\section*{Exponential relaxation gettering at fixed oxygen precipitates}

\subsection*{Model and result}

We model an internally gettered wafer as an unbounded silicon matrix that contains a dissolved metal and oxygen precipitates, called sinks below. The metal concentration $c$ counts atoms per unit volume of matrix. The solubility $c_s$ is the concentration in equilibrium with the metal-bearing phase that forms on the sinks. Relaxation gettering is the return of a supersaturated solution to $c_s$ by precipitation on these sinks. We follow the excess $u=c-c_s$ and write $\bar u(t)$ for its average over the matrix.

Both derivations start from five premises.
\begin{itemize}
\item[P1.] The metal is one dissolved species that obeys Fick's law with a constant diffusivity $D$. The matrix contains no sources and no other traps. The temperature is constant, and so is $c_s$.
\item[P2.] The sinks are spheres of one radius $r$ and one number density $N$. Neither changes with time.
\item[P3.] The sinks are perfect: $c=c_s$ on their surfaces.
\item[P4.] The sinks are dilute: their volume fraction $\phi=4\pi Nr^3/3$ is much smaller than 1.
\item[P5.] At $t=0$ the concentration in the matrix has a uniform value $c_0>c_s$.
\end{itemize}
Since $c_s$ is constant, the excess obeys the same diffusion equation as $c$:
\begin{equation}\label{eq:model}
\frac{\partial u}{\partial t}=D\nabla^2u,\qquad u=0\ \text{on each sink},\qquad u=u_0=c_0-c_s\ \text{at}\ t=0 .
\end{equation}
The result to be derived is
\begin{equation}\label{eq:result}
\bar u(t)=u_0\,e^{-t/\tau},\qquad \tau=\frac{1}{4\pi DNr}.
\end{equation}
We write $\theta=t/\tau$ for the reduced time and read Eq.~\eqref{eq:result} as the limit $\phi\to0$ at fixed $\theta$. Until a route has reached that limit, $\tau$ is an abbreviation for $1/(4\pi DNr)$.

The premises leave the positions of the sinks open, so each route adds a premise about how a sink feels its neighbours. Route A replaces the neighbours by a uniform absorber and balances the currents. Route B gives each sink a closed cell and solves an eigenvalue problem. In both, $\rho$ is the distance from the centre of a sink.

\subsection*{Route A: capture current and self-consistent balance}

\paragraph{Step A1. One sink in an infinite matrix.}
Let $p(\rho,t)$ be the ratio $u/u_0$ around an isolated sink. By spherical symmetry Eq.~\eqref{eq:model} becomes
\begin{equation}\label{eq:single}
\frac{\partial p}{\partial t}=\frac{D}{\rho}\frac{\partial^2(\rho p)}{\partial\rho^2},\qquad p(r,t)=0,\qquad p(\rho,0)=p(\infty,t)=1 .
\end{equation}
The substitution $p=1-(r/\rho)\psi$ turns this into the one-dimensional equation $\partial_t\psi=D\,\partial_\rho^2\psi$. The new function equals 1 at $\rho=r$ and vanishes at $t=0$ and at large $\rho$. This half-line problem contains no fixed length, so we seek $\psi$ as a function of $\eta=(\rho-r)/(2\sqrt{Dt})$. The chain rule gives
\begin{equation}
\frac{d^2\psi}{d\eta^2}+2\eta\frac{d\psi}{d\eta}=0 ,
\end{equation}
whence $d\psi/d\eta$ is proportional to $e^{-\eta^2}$. The conditions $\psi(0)=1$ and $\psi(\infty)=0$ select the complementary error function, $\mathrm{erfc}\,\eta=(2/\sqrt\pi)\int_\eta^\infty e^{-s^2}ds$. The profile is therefore
\begin{equation}\label{eq:profile}
p(\rho,t)=1-\frac{r}{\rho}\,\mathrm{erfc}\!\left(\frac{\rho-r}{2\sqrt{Dt}}\right).
\end{equation}
At fixed $\rho$ and long times it tends to the stationary profile $1-r/\rho$.

\paragraph{Step A2. The capture coefficient.}
We count a current as positive when it flows into the sink. In the slope of Eq.~\eqref{eq:profile} at $\rho=r$, the factor $r/\rho$ contributes $1/r$ and the error function contributes $1/\sqrt{\pi Dt}$. Multiplying by $D$ and by the surface area gives the number of atoms captured per unit time and per unit of distant excess:
\begin{equation}\label{eq:K}
K(t)=4\pi r^2D\left.\frac{\partial p}{\partial\rho}\right|_{\rho=r}=4\pi Dr\left(1+\frac{r}{\sqrt{\pi Dt}}\right).
\end{equation}
The stationary part $4\pi Dr$ is linear in the radius because the area grows as $r^2$ while the stationary slope falls as $1/r$. The transient part equals the stationary part at $t_1=r^2/(\pi D)$ and is the smaller of the two afterwards.

\paragraph{Step A3. The neighbours as a uniform absorber.}
We now single out one sink and make the premise of this route. All other sinks are replaced by a uniform medium that removes the excess at the local rate $\kappa(t)\,u$, and the excess far from the chosen sink is identified with $\bar u(t)$. The coefficient $\kappa$ is still unknown. Around the chosen sink,
\begin{equation}\label{eq:absorber}
\frac{\partial u}{\partial t}=D\nabla^2u-\kappa(t)\,u,\qquad u(r,t)=0,\qquad u(\infty,t)=\bar u(t).
\end{equation}
Far from the sink the gradients vanish, which leaves
\begin{equation}\label{eq:far}
\frac{d\bar u}{dt}=-\kappa(t)\,\bar u,\qquad \bar u(0)=u_0 .
\end{equation}
Consider the product $u=\bar u(t)\,p(\rho,t)$. By Eqs.~\eqref{eq:single} and \eqref{eq:far}, its time derivative is $-\kappa\bar u\,p+\bar u\,D\nabla^2p$, which is the right-hand side of Eq.~\eqref{eq:absorber}. The product also vanishes on the sink, tends to $\bar u$ far away and starts from $u_0$. It therefore solves the problem for any $\kappa(t)$, and the current into the chosen sink is
\begin{equation}\label{eq:J}
J(t)=K(t)\,\bar u(t).
\end{equation}

\paragraph{Step A4. Self-consistency.}
The absorber stands for $N$ sinks per unit volume, each equivalent to the chosen one. Its removal rate per unit volume, $\kappa\bar u$, must then equal $NJ$. Equation~\eqref{eq:J} fixes $\kappa=NK$, and Eq.~\eqref{eq:far} becomes
\begin{equation}\label{eq:balance}
\frac{d\bar u}{dt}=-\frac{1}{\tau}\left(1+\frac{r}{\sqrt{\pi Dt}}\right)\bar u .
\end{equation}
The singularity at $t=0$ is integrable, and separation of variables gives
\begin{equation}
\ln\frac{\bar u}{u_0}=-\frac{1}{\tau}\left(t+2r\sqrt{\frac{t}{\pi D}}\right).
\end{equation}
The definitions of $\tau$ and $\phi$ imply $r^2/(D\tau)=4\pi Nr^3=3\phi$. In reduced time the solution of route A is thus
\begin{equation}\label{eq:A}
\frac{\bar u}{u_0}=\exp\left(-\theta-2\sqrt{\frac{3\phi\,\theta}{\pi}}\right).
\end{equation}

\paragraph{Step A5. The dilute limit.}
For $a\ge0$ we have $0\le1-e^{-a}\le a$. Applied to the second term of the exponent, this bounds the relative departure from a simple exponential:
\begin{equation}\label{eq:boundA}
0\le1-\frac{\bar u}{u_0e^{-\theta}}\le2\sqrt{\frac{3\phi\,\theta}{\pi}} .
\end{equation}
The bound vanishes as $\phi\to0$ at fixed $\theta$, which proves Eq.~\eqref{eq:result} within route A. The same limit separates the two time scales, since $t_1/\tau=3\phi/\pi$: the capture coefficient settles to its stationary value before an appreciable part of the excess is removed.

\subsection*{Route B: decay modes of a closed cell}

\paragraph{Step B1. The cell.}
The premise of this route is that each sink sits at the centre of its own spherical cell of volume $1/N$, and that no metal crosses the cell boundary. The cell radius $R$ and the ratio $\xi$ are defined by
\begin{equation}\label{eq:cell}
\frac{4\pi}{3}R^3N=1,\qquad \xi=\frac{r}{R}=\phi^{1/3}.
\end{equation}
In these variables the abbreviation $\tau$ reads $R^2/(3D\xi)$. We solve Eq.~\eqref{eq:model} in the shell $r\le\rho\le R$ with $u=0$ at $\rho=r$ and $\partial u/\partial\rho=0$ at $\rho=R$. All cells are alike, so $\bar u$ is the average over one shell.

\paragraph{Step B2. Separation of variables.}
A mode is a solution of the form $f(\rho)\,e^{-\lambda t}$. Its radial part obeys
\begin{equation}\label{eq:SL}
-D\,(\rho^2f')'=\lambda\rho^2f,\qquad f(r)=0,\qquad f'(R)=0 ,
\end{equation}
where a prime means $d/d\rho$. This is a regular Sturm--Liouville problem, so its eigenfunctions are complete and orthogonal with weight $\rho^2$. Multiplying by $f$ and integrating by parts gives $\lambda\int f^2\rho^2d\rho=D\int f'^2\rho^2d\rho$, because the boundary terms vanish. A nonzero $f$ with $f(r)=0$ cannot be constant, so every $\lambda$ is positive and we may write $\lambda=Dk^2$.

The function $\rho f$ then satisfies $(\rho f)''=-k^2\rho f$. The solution that vanishes on the sink is
\begin{equation}\label{eq:mode}
f(\rho)=\frac{\sin k(\rho-r)}{\rho}.
\end{equation}
With $y=k(R-r)$, the condition at the cell boundary becomes
\begin{equation}\label{eq:wall}
\sin y=kR\cos y .
\end{equation}
Since $kR=y/(1-\xi)$, this is equivalent to
\begin{equation}\label{eq:G}
G(y)\equiv1-y\cot y=\xi .
\end{equation}

\paragraph{Step B3. The spectrum.}
The derivative $dG/dy=(y-\sin y\cos y)/\sin^2y$ is positive for $y>0$. On the interval $(0,\pi)$ the function $G$ rises from 0 to $+\infty$. On each later interval $(n\pi,(n+1)\pi)$ it rises from $-\infty$ to $+\infty$. Each interval therefore holds one root $y_n$, with $n=0,1,2,\dots$, and the decay rates are
\begin{equation}\label{eq:rates}
\lambda_n=\frac{Dy_n^2}{(R-r)^2},\qquad \lambda_n\tau=\frac{y_n^2}{3\xi(1-\xi)^2}.
\end{equation}
For $n\ge1$ the inequality $y_n>n\pi$ gives $\lambda_n\tau>n^2\pi^2/(3\xi)$. Measured in units of $1/\tau$, all these rates diverge as $\xi\to0$.

The lowest root tends to zero with $\xi$, so we expand $G$ about $y=0$. Dividing the series of $y\cos y$ by that of $\sin y$ gives
\begin{equation}
\xi=\frac{y_0^2}{3}+\frac{y_0^4}{45}+O(y_0^6).
\end{equation}
To first order $y_0^2=3\xi$. Inserting this in the quartic term yields $y_0^2=3\xi\,[1-\xi/5+O(\xi^2)]$. With $(1-\xi)^{-2}=1+2\xi+O(\xi^2)$, Eq.~\eqref{eq:rates} gives the slowest rate:
\begin{equation}\label{eq:slow}
\lambda_0=\frac{1}{\tau}\left[1+\frac95\,\xi+O(\xi^2)\right].
\end{equation}

\paragraph{Step B4. The weights of the modes.}
To obtain $\bar u$ we also need the share of the initial excess that each mode carries. Let $f_n$ be the function \eqref{eq:mode} with $k_n=y_n/(R-r)$, and define
\begin{equation}
I_n=\int_r^Rf_n\,\rho^2d\rho,\qquad M_n=\int_r^Rf_n^2\,\rho^2d\rho,\qquad V=\frac{R^3-r^3}{3}.
\end{equation}
By orthogonality, the uniform initial excess has the expansion coefficients $u_0I_n/M_n$. The average of $f_n$ over the shell is $I_n/V$. Hence
\begin{equation}\label{eq:sum}
\frac{\bar u}{u_0}=\sum_{n=0}^\infty w_ne^{-\lambda_nt},\qquad w_n=\frac{I_n^2}{M_nV}.
\end{equation}
No weight is negative, and Parseval's identity for the constant function gives $\sum_nw_n=1$.

Integration by parts evaluates the first integral:
\begin{equation}
I_n=\frac{\sin y_n}{k_n^2}-\frac{R\cos y_n}{k_n}+\frac{r}{k_n}=\frac{r}{k_n},
\end{equation}
where the first two terms cancel by Eq.~\eqref{eq:wall}. With $z_n=k_nR$, that equation also gives $\cos^2y_n=1/(1+z_n^2)$, so the second integral is
\begin{equation}
M_n=\frac{R-r}{2}-\frac{\sin y_n\cos y_n}{2k_n}=\frac{R}{2}\,\frac{(1-\xi)z_n^2-\xi}{1+z_n^2}.
\end{equation}
The weights follow:
\begin{equation}\label{eq:w}
w_n=\frac{6\xi^2(1+z_n^2)}{(1-\xi^3)\,z_n^2\,[(1-\xi)z_n^2-\xi]}.
\end{equation}
For the slowest mode $z_0^2=3\xi+O(\xi^2)$. The numerator then approaches $6\xi^2$ and the denominator approaches $3\xi\cdot2\xi$, so $w_0\to1$ as $\xi\to0$.

\paragraph{Step B5. The dilute limit.}
The modes with $n\ge1$ share the weight $1-w_0$, and none decays more slowly than the mode $n=1$. Equation~\eqref{eq:sum} therefore implies
\begin{equation}\label{eq:B}
0\le\frac{\bar u}{u_0}-w_0e^{-\lambda_0t}\le(1-w_0)\,e^{-\lambda_1t}.
\end{equation}
As $\phi\to0$ at fixed $\theta$, the upper bound vanishes, $w_0$ tends to 1 and $\lambda_0t$ tends to $\theta$. Thus $\bar u/u_0\to e^{-\theta}$, which proves Eq.~\eqref{eq:result} within route B without use of the capture coefficient of route A.

\subsection*{What each route assumes}

\paragraph{Route A.}
The added premise is that the neighbours act as a structureless absorber. This absorber fills all space up to the surface of the chosen sink, its distant excess is the mean excess, and its strength is set by the current into that one sink. The positions of the neighbours and the volume they occupy do not enter. The route does not assume a stationary profile, since Eq.~\eqref{eq:profile} keeps the transient. By Eq.~\eqref{eq:boundA}, its solution is close to the simple exponential when $\phi\theta\ll1$. By Eq.~\eqref{eq:balance}, its instantaneous decay rate tends to $1/\tau$ at long times for any $\phi$.

\paragraph{Route B.}
The added premise is geometric: every sink drains the same volume, that volume is a concentric sphere, and its boundary is closed. The route keeps the spatial variation of the excess throughout the cell and excludes the volume of the sink from the average. It does not assume a single exponential, since Eq.~\eqref{eq:B} derives the dominance of one mode. At long times its decay rate is $\lambda_0$, which exceeds $1/\tau$ by the fraction $\frac95\phi^{1/3}$ to leading order. Its solution is therefore close to the simple exponential when both $\phi^{1/3}\ll1$ and $\phi^{1/3}\theta\ll1$.

\paragraph{Where the routes meet.}
In the slowest cell mode the argument of the sine is at most $y_0$, which vanishes in the dilute limit. Then $f_0/k_0$ approaches $1-r/\rho$, the stationary profile of route A, so both routes have the same field around a sink. Their corrections differ: the exponent gains a term of order $\sqrt{\phi\theta}$ in route A and of order $\phi^{1/3}\theta$ in route B. Each correction belongs to the premise of its own route, and the result common to both is the limit \eqref{eq:result}.

\paragraph{Both routes: one density.}
Premise P2 assigns the same $N$ to every part of the wafer. To see its role, take two equal regions that exchange no metal and have densities $N/2$ and $3N/2$. Applying Eq.~\eqref{eq:result} to each gives
\begin{equation}
\frac{\bar u}{u_0}=\frac{e^{-\theta/2}+e^{-3\theta/2}}{2}=e^{-\theta}\cosh\frac{\theta}{2}.
\end{equation}
This wafer has the mean density $N$, yet it retains more dissolved metal at every $t>0$, and its decay is not a single exponential.

\paragraph{Both routes: perfect sinks.}
Premise P3 is the limit of a finite uptake law, $D\,\partial u/\partial\rho=vu$ at $\rho=r$, where $v$ is an interface reaction velocity. A stationary profile proportional to $1-b/\rho$ satisfies this law if $Db/r^2=v(1-b/r)$. Solving for $b$ gives the stationary capture coefficient
\begin{equation}
4\pi Db=\frac{4\pi Dr}{1+D/(vr)}.
\end{equation}
The perfect-sink premise thus amounts to $v\gg D/r$.

\paragraph{Both routes: fixed radius.}
Premise P2 also keeps the sink surface at rest while metal arrives. By the end of the decay each sink has collected $u_0(1-\phi)/N$ atoms. Suppose each atom adds a volume $\Omega$ to a uniform shell on a sink of initial volume $\phi/N$. The final radius $r_f$ then obeys
\begin{equation}\label{eq:growth}
\left(\frac{r_f}{r}\right)^3=1+\frac{\Omega u_0(1-\phi)}{\phi},\qquad \frac{r_f-r}{r}\le\frac{\Omega u_0}{3\phi}.
\end{equation}
The inequality uses $(1+a)^{1/3}\le1+a/3$. A fixed radius is consistent with this growth law when $\Omega u_0\ll\phi$.

\subsection*{Chromium at $700\,^\circ$C in a model wafer}

The temperature enters Eq.~\eqref{eq:result} through $D$ and $c_s$. For chromium at $700\,^\circ$C we assume the model values $D=10^{-7}$~cm$^2$/s and $c_s=2 \times 10^{10}$~cm$^{-3}$. For the oxygen precipitates we assume $N=10^{9}$~cm$^{-3}$ and $r=50$~nm. The anneal starts from $c_0=10^{12}$~cm$^{-3}$. All numbers below are results for this model wafer.

These inputs give a volume fraction $\phi=5.24 \times 10^{-7}$ and a relaxation time $\tau=159$~s. In route A the transient part of the capture coefficient falls below the stationary part after $t_1=0.0796$~ms. In route B the cell radius is $R=6.20$~$\mu$m, so $\xi=0.00806$.

Solving Eq.~\eqref{eq:G} numerically gives $\lambda_0\tau=1.0147$, compared with $1.0145$ from the first-order form \eqref{eq:slow}. The next mode has the decay time $1/\lambda_1=0.187$~s. By Eq.~\eqref{eq:w}, all higher modes together carry the weight $1-w_0=4.0 \times 10^{-5}$.

The table lists the remaining fraction $\bar u/u_0$ from Eq.~\eqref{eq:result}, from Eq.~\eqref{eq:A} and from the slowest cell mode, $w_0e^{-\lambda_0t}$. In every row $\lambda_1t$ exceeds 100, so Eq.~\eqref{eq:B} places the higher modes below the last printed digit.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $t$ (s) & Dilute limit & Route A & Route B\\
\hline
1 & $159$ & $0.3679$ & $0.3674$ & $0.3625$\\
2 & $318$ & $0.1353$ & $0.1351$ & $0.1314$\\
3 & $477$ & $0.04979$ & $0.04967$ & $0.04764$\\
4 & $637$ & $0.01832$ & $0.01826$ & $0.01727$\\
\hline
\end{tabular}
\end{center}

At $\theta=4$, route A lies $0.28$\,\% below the dilute limit and route B lies $5.7$\,\% below it. The perfect-sink premise requires $v$ to be much larger than $D/r=0.020$~cm/s. With an assumed volume $\Omega=0.04$~nm$^3$ per precipitated atom, Eq.~\eqref{eq:growth} bounds the relative growth of the radius by $2.5 \times 10^{-5}$.

Inverting Eq.~\eqref{eq:result} gives the time needed to reach a mean concentration $c_*$ between $c_s$ and $c_0$:
\begin{equation}
t_*=\tau\ln\frac{c_0-c_s}{c_*-c_s}.
\end{equation}
For a target $c_*=10^{11}$~cm$^{-3}$ this is $399$~s, while the slowest cell mode reaches the same target after $393$~s. Doubling the product $Nr$ halves $t_*$ and leaves the final level $c_s$ unchanged. Since $t_*$ diverges as $c_*$ approaches $c_s$, the solubility at the annealing temperature is the lower limit of the dissolved chromium concentration in this model.

Steps A5 and B5 approach the same dilute limit at different rates, as the plot of the shortfall $1-\bar u/(u_0e^{-\theta})$ against the sink density shows for $\theta=4$ and $r=50$ nm. At low density, with $\phi\propto N$, the shortfall scales as $\phi^{1/2}$ in route A and as $\phi^{1/3}$ in route B. Route B lies further from the simple exponential over the whole range, by $5.7$\,\% at the marked density of the model wafer, compared with $0.28$\,\% for route A.

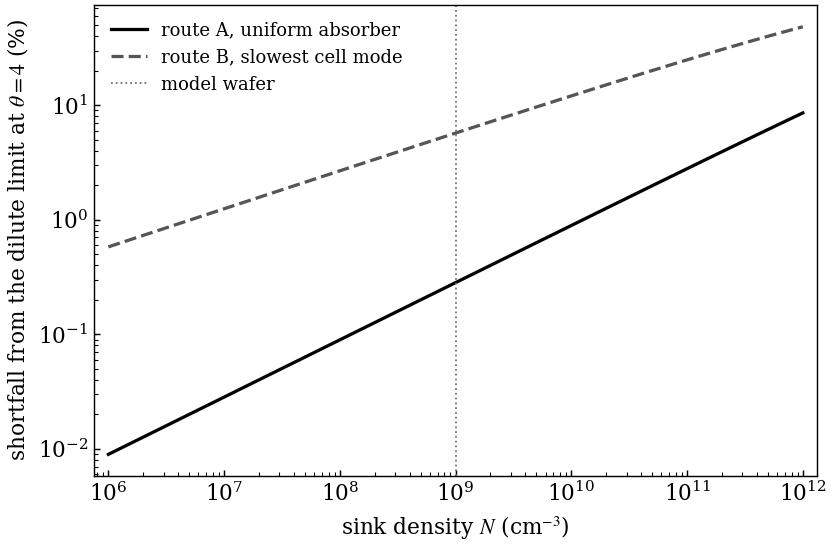

